# The quarter-power limit for cyclotron absorption from the low-field side

A right-hand wave that runs up a magnetic gradient toward electron cyclotron resonance is partly reflected, partly transmitted and partly absorbed. I derive the three fractions for a linear gradient and uniform density, and from them the largest fraction that one pass can absorb.

## 1. Premises and conventions

1. The electrons are cold, with charge $-e$, mass $m$ and uniform density $n_e>0$. The ions are a fixed neutralising background. The plasma frequency is given by $\omega_p^2=n_ee^2/(\varepsilon_0m)$.
2. The wave has angular frequency $\omega$ and a small amplitude, so I linearise the electron motion. Complex amplitudes carry the factor $e^{-i\omega t}$, and $k_0=\omega/c$.
3. The problem is one-dimensional. The static field $B(z)$ and the direction of propagation lie along $z$, and I leave out transverse components of the static field.
4. The cyclotron frequency $\omega_c=eB/m$ follows the linear law $\omega_c=\omega(1+az)$, which I continue over the whole axis. I orient $z$ toward rising field, so that $a=|a|>0$. The resonance lies at $z=0$ and the low-field side is $z<0$.
5. The electrons feel a drag with a constant collision frequency $\nu>0$. The tunnelling model is the limit $\nu\to0^+$, which I take after solving the wave equation.
6. The wave makes a single pass: it comes from the low-field side, and nothing returns from $z\to+\infty$.

By right-hand I mean the field

$$
\mathbf E=\operatorname{Re}\left[E(z)\,\frac{\hat{\mathbf x}+i\hat{\mathbf y}}{\sqrt2}\,e^{-i\omega t}\right],
$$

which turns in the same sense as the electrons when $\mathbf B$ points along $+z$. Reversing $\mathbf B$ together with the sense of rotation leaves the equation for $E(z)$ unchanged.

## 2. The wave equation

The equation of motion $m\,d\mathbf v/dt=-e(\mathbf E+\mathbf v\times\mathbf B)-m\nu\mathbf v$ has the transverse components

$$
-i\omega v_x=-\frac em E_x-\omega_cv_y-\nu v_x,\qquad
-i\omega v_y=-\frac em E_y+\omega_cv_x-\nu v_y .
$$

I give the velocity the same polarisation as the field, with amplitude $v$, so that $v_y=iv_x$ and $E_y=iE_x$. Both components then reduce to $(\omega-\omega_c+i\nu)\,v=-ieE/m$. The current amplitude $J=-en_ev$ is

$$
J=\frac{i\varepsilon_0\omega_p^2}{\omega-\omega_c+i\nu}\,E .
$$

The field is transverse and depends on $z$ alone, so its divergence vanishes. The laws of Faraday and Ampère then combine to $d^2E/dz^2+k_0^2E+i\omega\mu_0J=0$, or

$$
\frac{d^2E}{dz^2}+k_0^2\left[1-\frac{\omega_p^2}{\omega(\omega-\omega_c+i\nu)}\right]E=0 .
$$

By premise 4 the resonant denominator is $\omega-\omega_c+i\nu=-\omega az+i\nu$. I introduce the dimensionless quantities

$$
\xi=k_0z,\qquad \delta=\frac{\nu}{c|a|},\qquad \zeta=\xi-i\delta,\qquad \eta=\frac{\omega_p^2}{\omega c|a|}. \tag{1}
$$

The denominator becomes $-c|a|\zeta$, and with a prime for $d/d\xi=d/d\zeta$ the wave equation takes the Budden form

$$
E''+\left(1+\frac{\eta}{\zeta}\right)E=0 . \tag{2}
$$

The physical axis is the line $\operatorname{Im}\zeta=-\delta$, which passes below the singular point $\zeta=0$. The sign of the drag thus decides on which side I go round the resonance.

At $\delta=0$ the bracket in (2) is the square of the local refractive index, $1+\eta/\xi$. It is positive for $\xi<-\eta$, vanishes at the cutoff $\xi=-\eta$, is negative for $-\eta<\xi<0$, and is positive again beyond the resonance. A wave from the low-field side therefore meets the cutoff first, and an evanescent layer of thickness

$$
z_0=\frac{\eta}{k_0}=\frac{\omega_p^2}{\omega^2|a|} \tag{3}
$$

separates it from the resonance. With the substitution $|\xi|=\eta\sin^2\chi$, the local decay rate integrated across this layer is

$$
\int_{-\eta}^{0}\sqrt{\frac{\eta}{|\xi|}-1}\;d\xi=2\eta\int_0^{\pi/2}\cos^2\chi\,d\chi=\frac{\pi\eta}{2}.
$$

I define the tunnelling factor as the exponential of minus twice this integral,

$$
T=e^{-\pi\eta}=\exp\left(-\frac{\pi\omega_p^2}{\omega c|a|}\right). \tag{4}
$$

For now $T$ is an abbreviation with $0<T<1$. In section 6 I show that it is the transmitted fraction.

## 3. Power flux

Faraday's law gives the magnetic amplitude of the wave in terms of $dE/dz$. The time-averaged Poynting flux along $z$ is then $F/(2\mu_0c)$, where

$$
F=\operatorname{Im}(E^*E').
$$

Since $|E'|^2$ is real, $F'=\operatorname{Im}(E^*E'')$. Inserting (2) gives the power balance

$$
F'=-\frac{\eta\,\delta}{\xi^2+\delta^2}\,|E|^2 . \tag{5}
$$

The flux falls along $z$ by the amount that the electrons dissipate. For $\delta=0$ it is constant on each side of the resonance.

## 4. Solutions as contour integrals

I put $b=\eta/2$ and define, with the principal value of the power,

$$
h(s)=\left(\frac{s+1}{s-1}\right)^{ib}.
$$

The base is real and negative on the segment $-1<s<1$ and nowhere else, so $h$ is analytic in the plane cut along that segment. Its modulus is at most $e^{\pi b}$, because the argument of the base lies between $-\pi$ and $\pi$. Logarithmic differentiation gives $(1-s^2)\,dh/ds=i\eta h$.

With this relation I find

$$
\left(\frac{\partial^2}{\partial\zeta^2}+1+\frac\eta\zeta\right)\left[\zeta e^{i\zeta s}h\right]
=\frac{\partial}{\partial s}\left[-i(1-s^2)\,e^{i\zeta s}h\right],
$$

since both sides equal $[\zeta(1-s^2)+2is+\eta]\,e^{i\zeta s}h$. It follows that

$$
-i\zeta\int_C e^{i\zeta s}h(s)\,ds \tag{6}
$$

solves (2) whenever $(1-s^2)e^{i\zeta s}h$ vanishes at both ends of the path $C$. As $h$ is bounded, a path may end at $s=1$, at $s=-1$, or at infinity in a direction in which $e^{i\zeta s}$ decays.

**Two rays.** I first take the rays $s=\pm1+it/\zeta$ with $0\le t<\infty$. On them $e^{i\zeta s}=e^{\pm i\zeta}e^{-t}$ and $-i\zeta\,ds=dt$, so (6) gives

$$
U_\pm(\zeta)=e^{\pm i\zeta}\int_0^\infty e^{-t}\left(1\mp\frac{2i\zeta}{t}\right)^{\pm ib}dt . \tag{7}
$$

The base in $U_-$ can be real and negative when $\zeta$ lies on the positive imaginary axis, and for no other $\zeta$. Hence $U_-$ is analytic in the lower half-plane and solves (2) along the whole physical line. The corresponding cut of $U_+$ is the negative imaginary axis, which the physical line crosses at $\xi=0$. The function $U_+$ therefore solves (2) for $\xi>0$ and for $\xi<0$ separately, and I still have to connect the two pieces.

Both integrands are bounded by $e^{\pi b}e^{-t}$. This gives $|U_\pm|\le e^{\pi b+\delta}$ on the physical line. By dominated convergence it also gives $U_\pm\to1$ as $\zeta\to0$.

**The segment.** Next I take the path from $s=1$ to $s=-1$ along the upper edge of the cut. There the base of $h$ has the argument $-\pi$, so $h=e^{\pi b}[(1+s)/(1-s)]^{ib}$, and (6) gives

$$
S(\zeta)=i\zeta\,e^{\pi b}\int_{-1}^{1}e^{i\zeta s}\left(\frac{1+s}{1-s}\right)^{ib}ds . \tag{8}
$$

The interval is finite and the integrand is bounded, so $S$ is an entire function of $\zeta$, with $S(0)=0$. On the lower edge the argument is $+\pi$, and $e^{-\pi b}$ replaces $e^{\pi b}$. The same path along the lower edge thus gives $e^{-2\pi b}S=TS$.

## 5. Connection across the resonance

The rays point in the direction of $i/\zeta$, whose imaginary part is $\xi/|\zeta|^2$. They run into the upper half of the $s$ plane when $\xi>0$ and into the lower half when $\xi<0$.

In either case the two rays and the segment bound a half-strip. The integrand is analytic inside it, bounded at its corners, and decays as $e^{-t}$ along it. By Cauchy's theorem the integral along the ray from $1$ equals the integral along the segment from $1$ to $-1$ plus the integral along the ray from $-1$. The half-strip touches the upper edge of the cut for $\xi>0$ and the lower edge for $\xi<0$, so

$$
U_+=S+U_-\quad(\xi>0),\qquad U_+=TS+U_-\quad(\xi<0). \tag{9}
$$

Now I form $E=S+U_-$. Both terms are analytic in the lower half-plane, so this sum solves (2) along the whole physical line. For $\xi>0$ it equals $U_+$. For $\xi<0$ the second relation in (9) gives $S=(U_+-U_-)/T$. Altogether,

$$
E=\begin{cases}\dfrac1T\,U_+-\dfrac{1-T}{T}\,U_-, & \xi<0,\\ U_+, & \xi>0.\end{cases} \tag{10}
$$

## 6. Incident, reflected and transmitted power

To identify the waves in (10), I let $|\xi|\to\infty$ at fixed $\delta$ and write $\sigma$ for the sign of $\xi$. At fixed $t$ the base $1\mp2i\zeta/t$ has a modulus that approaches $2|\xi|/t$ in ratio, and an argument that tends to $\mp\sigma\pi/2$. The power in (7) therefore behaves as $e^{\sigma\pi b/2}(2|\xi|/t)^{\pm ib}$.

Dominated convergence lets me take this limit under the integral, and Euler's integral gives $\int_0^\infty e^{-t}t^{\mp ib}dt=\Gamma(1\mp ib)$. The result is

$$
U_\pm\simeq\Gamma(1\mp ib)\,e^{\sigma\pi b/2}\,e^{\pm\delta}\,e^{\pm i(\xi+b\ln2|\xi|)} . \tag{11}
$$

For the flux I also need the derivatives. Differentiating the power in (7) multiplies it by $2b/(t\mp2i\zeta)$, whose modulus is at most $b/|\xi|$. Hence $U_\pm'=\pm iU_\pm+O(1/|\xi|)$, and far from the resonance a combination $pU_++qU_-$ carries the flux

$$
F\simeq\operatorname{Re}\left[(pU_++qU_-)^*(pU_+-qU_-)\right]=|pU_+|^2-|qU_-|^2 .
$$

The cross terms drop out because their sum is imaginary. So $U_+$ carries power toward higher field and $U_-$ carries it toward lower field. Premise 6 excludes $U_-$ on the side $\xi>0$, which makes (10) the required solution, unique up to a constant factor.

The reflection formula of the gamma function gives $|\Gamma(1\pm ib)|^2=\pi b/\sinh\pi b$. I define

$$
G=\frac{\pi b\,e^{\pi b}}{\sinh\pi b}=\frac{\pi\eta}{1-T}. \tag{12}
$$

By (11), $|U_\pm|^2$ tends to $Ge^{\pm2\delta}$ on the high-field side and to $GTe^{\pm2\delta}$ on the low-field side. With the coefficients in (10), the three fluxes have the magnitudes

$$
F_{\rm inc}=\frac GT\,e^{2\delta},\qquad
F_{\rm ref}=\frac{G(1-T)^2}{T}\,e^{-2\delta},\qquad
F_{\rm tr}=G\,e^{2\delta}. \tag{13}
$$

The transmitted fraction is $F_{\rm tr}/F_{\rm inc}=T$, whatever the value of $\delta$. The reflected fraction is $(1-T)^2e^{-4\delta}$. By the balance (5), the rest is dissipated, so the absorbed fraction is

$$
A_\delta=1-T-(1-T)^2e^{-4\delta}. \tag{14}
$$

## 7. The quarter-power limit

I now take the limit $\delta\to0^+$ of premise 5. The reflected fraction becomes $R=(1-T)^2$, and the absorbed fraction becomes

$$
A=1-T-(1-T)^2=T(1-T). \tag{15}
$$

Completing the square gives the bound:

$$
\boxed{\,A=T(1-T)=\frac14-\left(T-\frac12\right)^2\le\frac14\,} \tag{16}
$$

Under premises 1 to 6, in the collisionless limit, one pass from the low-field side absorbs at most a quarter of the incident power. Equality holds at $T=1/2$, where half of the power is transmitted and a quarter is reflected. By (4) and (1) this happens at

$$
\eta_*=\frac{\ln2}{\pi},\qquad n_*=\frac{\varepsilon_0m\,\omega c|a|}{e^2}\,\frac{\ln2}{\pi}. \tag{17}
$$

The slope $dA/d\eta=\pi T(2T-1)$ is positive below $\eta_*$ and negative above it, so this is the single maximum. As $\eta\to0$ the wave is wholly transmitted, and as $\eta\to\infty$ it is wholly reflected. Density, frequency and gradient enter through $\eta$ alone. Changing the gradient therefore moves the best density in proportion to $|a|$ and leaves the height of the maximum at $1/4$.

**Check from the dissipation.** I obtained (15) by subtracting fluxes, and I can also get it from the power lost at the resonance. Integrating (5) along the axis with $\xi=\delta u$ gives

$$
F(-\infty)-F(+\infty)=\eta\int_{-\infty}^{\infty}\frac{|E|^2}{1+u^2}\,du,\qquad \zeta=\delta(u-i).
$$

By (10) and the bound on $U_\pm$, the field stays bounded as $\delta\to0$. At each fixed $u$ it tends to $S(0)+U_-(0)=1$. The lost flux therefore tends to $\pi\eta$: the dissipating layer narrows in proportion to $\nu$ while its total loss stays finite. Dividing by $F_{\rm inc}=G/T$ and using (12), I get $\pi\eta T/G=T(1-T)$, in agreement with (15).

**A window at a finite distance.** For $\delta=0$ and real $\xi\ne0$, the definition (7) gives $U_-=U_+^*$. The cross terms in the flux of $pU_++qU_-$ then cancel at every point, leaving $F=(|p|^2-|q|^2)\operatorname{Im}(U_+^*U_+')$. By (5) the last factor is constant for $\xi<0$, so it equals its limit $GT$. The incident and reflected fluxes thus have the same values at any plane on the low-field side. I call a window matched if it launches $U_+$ and lets $U_-$ leave without reflection. For such a window, (15) and (16) hold wherever it stands on that side.

## 8. The premises on which the bound rests

**The side of incidence.** The solution $U_-$ taken alone describes a wave that arrives from the high-field side. It contains no counter-propagating part at either end, so nothing is reflected. By (11) its transmitted fraction is again $T$, and its absorbed fraction is

$$
A_{\rm high}=1-T. \tag{18}
$$

This tends to one at large $\eta$. Comparison with (15) gives $A=T\,A_{\rm high}$, so approaching the resonance through the evanescent layer costs one factor of $T$.

**The single pass.** A lossless mirror on the high-field side adds $e^{i\varphi}U_-$ to (10), with a phase $\varphi$ set by its position. For $\delta\to0$ the reflected fraction on the low-field side becomes $|Te^{i\varphi}-(1-T)|^2$. No net power passes the mirror, so the absorbed fraction is

$$
1-|Te^{i\varphi}-(1-T)|^2=4T(1-T)\cos^2\frac\varphi2 .
$$

This reaches one at $T=1/2$ and $\varphi=0$. The bound (16) therefore needs premise 6.

**The collisionless limit.** Completing the square in (14) gives

$$
A_\delta=\frac{e^{4\delta}}4-e^{-4\delta}\left(1-T-\frac{e^{4\delta}}2\right)^2\le\frac{e^{4\delta}}4 .
$$

At $T=1/2$ the absorbed fraction is $1/2-e^{-4\delta}/4$, which exceeds $1/4$ for any $\delta>0$. The value $1/4$ thus belongs to the limit $\nu/(c|a|)\to0$.

## 9. Numerical illustration

I take a model nitrogen source driven at 2.45 GHz, with $a$ = 15 m⁻¹ and the window in a weak field. The nitrogen ions are fixed by premise 1, so their mass does not enter. I assume a matched window at a field $B_w$ = 40 mT, an incident power of 400 W, and no wave returning from the high-field side. All the results below are those of this model.

The vacuum wavenumber is $k_0$ = 51.3 m⁻¹, and the resonant field is $B_r=m\omega/e$ = 87.5 mT. The window stands a distance $(1-B_w/B_r)/a$ = 36.2 mm before the resonance. It lies in the propagating region as long as $z_0$ is smaller than this distance, which by (3) means a density below 4.04 × 10¹⁶ m⁻³.

From (17), the absorption peaks at $\eta_*$ = 0.221, that is, at $n_*$ = 4.80 × 10¹⁵ m⁻³. I evaluate (1), (3), (4) and (15) at this density and at three assumed densities, all of which leave the window in the propagating region.

| $n_e$ (m⁻³) | $\eta$ | $z_0$ (mm) | $T$ | $R$ | $A$ | Absorbed power (W) |
|---|---|---|---|---|---|---|
| 1.00 × 10¹⁵ | 0.0460 | 0.895 | 0.866 | 0.0181 | 0.116 | 46.6 |
| 4.80 × 10¹⁵ | 0.221 | 4.30 | 0.500 | 0.250 | 0.250 | 100 |
| 1.00 × 10¹⁶ | 0.460 | 8.95 | 0.236 | 0.584 | 0.180 | 72.1 |
| 3.00 × 10¹⁶ | 1.38 | 26.9 | 0.0131 | 0.974 | 0.0130 | 5.18 |

At the lowest density most of the power passes through the resonance, and at the highest most of it is reflected. At that highest density, (18) gives 395 W absorbed for the same power sent in from the high-field side, against 5.18 W from the low-field side.

The plot below shows the collisionless fractions $T$, $R$ and $A$ against the density, at 2.45 GHz and $a$ = 15 m⁻¹. As transmission gives way to reflection, the absorbed fraction touches $1/4$ only at $n_*$ = 4.80 × 10¹⁵ m⁻³, where $T=1/2$ and $R=A$. The fraction $A_{\rm high}=1-T$ absorbed from the high-field side nearly coincides with $A$ at low density, but it keeps rising toward one while $A$ falls back toward zero.

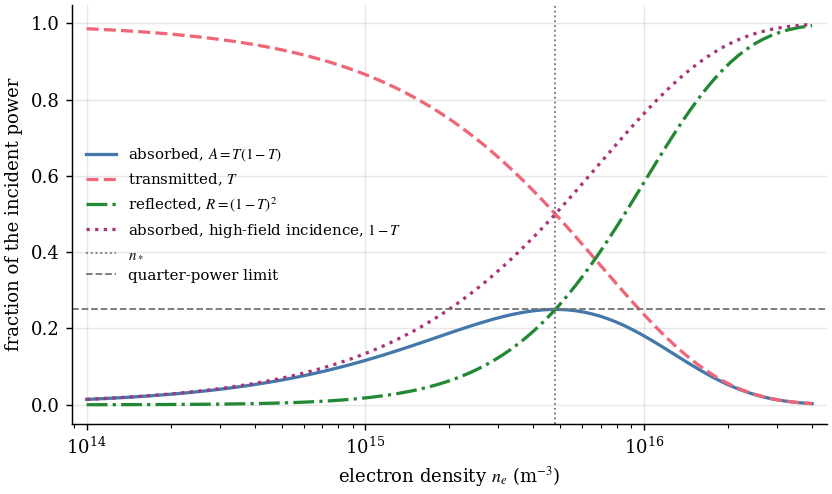

Equation (14) refers to a wave incident from $z\to-\infty$ rather than from the window. For such a wave, with an assumed collision frequency of 1.0 × 10⁷ s⁻¹, the drag parameter is $\delta$ = 0.00222, and (14) gives an absorbed fraction of 0.2522 at $n_*$. In the collisionless limit, no choice of uniform density lets one pass from the weak-field window deposit more than 100 W of the incident 400 W.